# Lowest levels of a folded Dirac cone

Pristine graphene is treated in an $N\times N$ supercell, sampled only at its $\Gamma$ point. Use the spinless nearest-neighbour model with hopping $t$ and lattice constant $a$. At distance $q$ from a Dirac point, $|E|\simeq\frac{\sqrt3}{2}taq$.

Estimate the lowest strictly positive level and its degeneracy for $N=50$ and $N=51$.

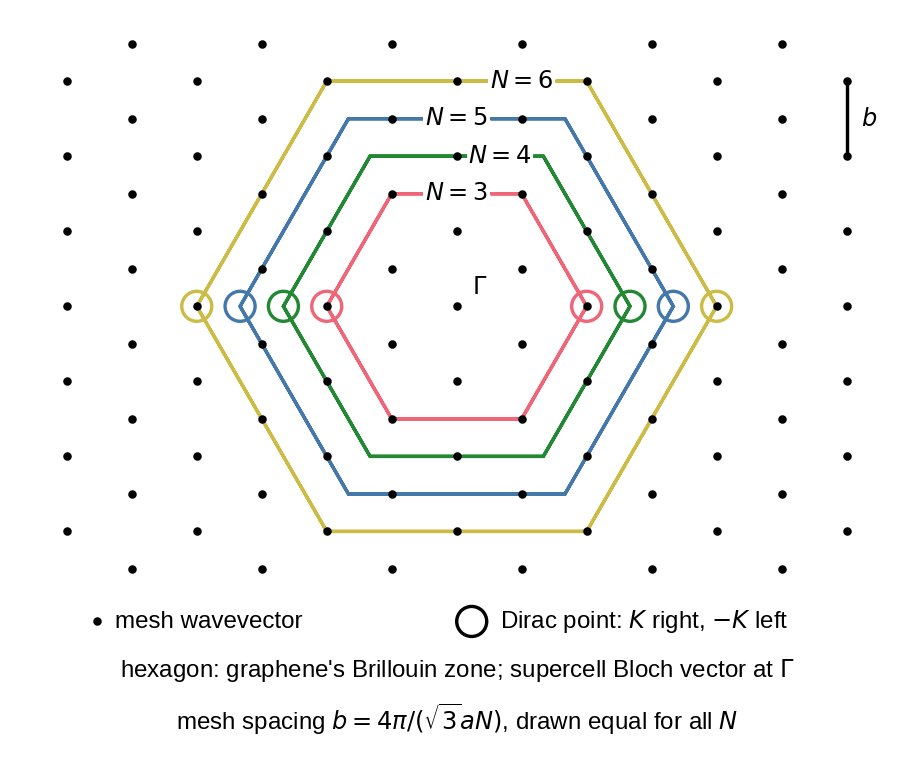

## Solution

Go from the red right-hand circle to the yellow one. This step, $\sqrt3\,b$ along a row of dots, is a mesh translation, so the surroundings of $K$ repeat whenever $N$ grows by 3. Hence $N=50$ inherits the blue circle's surroundings, and $N=51$ the yellow circle's.

**$N=50$.** The blue circle is centred in a triangle of dots, whose corners lie at $q=b/\sqrt3$. With $b=4\pi/(\sqrt3aN)$,

$$E\simeq\frac{tab}{2}=\frac{2\pi t}{\sqrt3N}\approx0.073\,t.$$

Three corners in each of two valleys give degeneracy 6.

**$N=51$.** The dot at the yellow circle's centre gives $E=0$. The first positive level comes from the surrounding hexagon of dots, at $q=b$:

$$E\simeq\frac{\sqrt3}{2}tab=\frac{2\pi t}{N}\approx0.123\,t,$$

with degeneracy $2\times6=12$.

Both levels scale as $1/N$ within their own family, but the prefactors differ by $\sqrt3$. The larger cell therefore has the higher first positive level.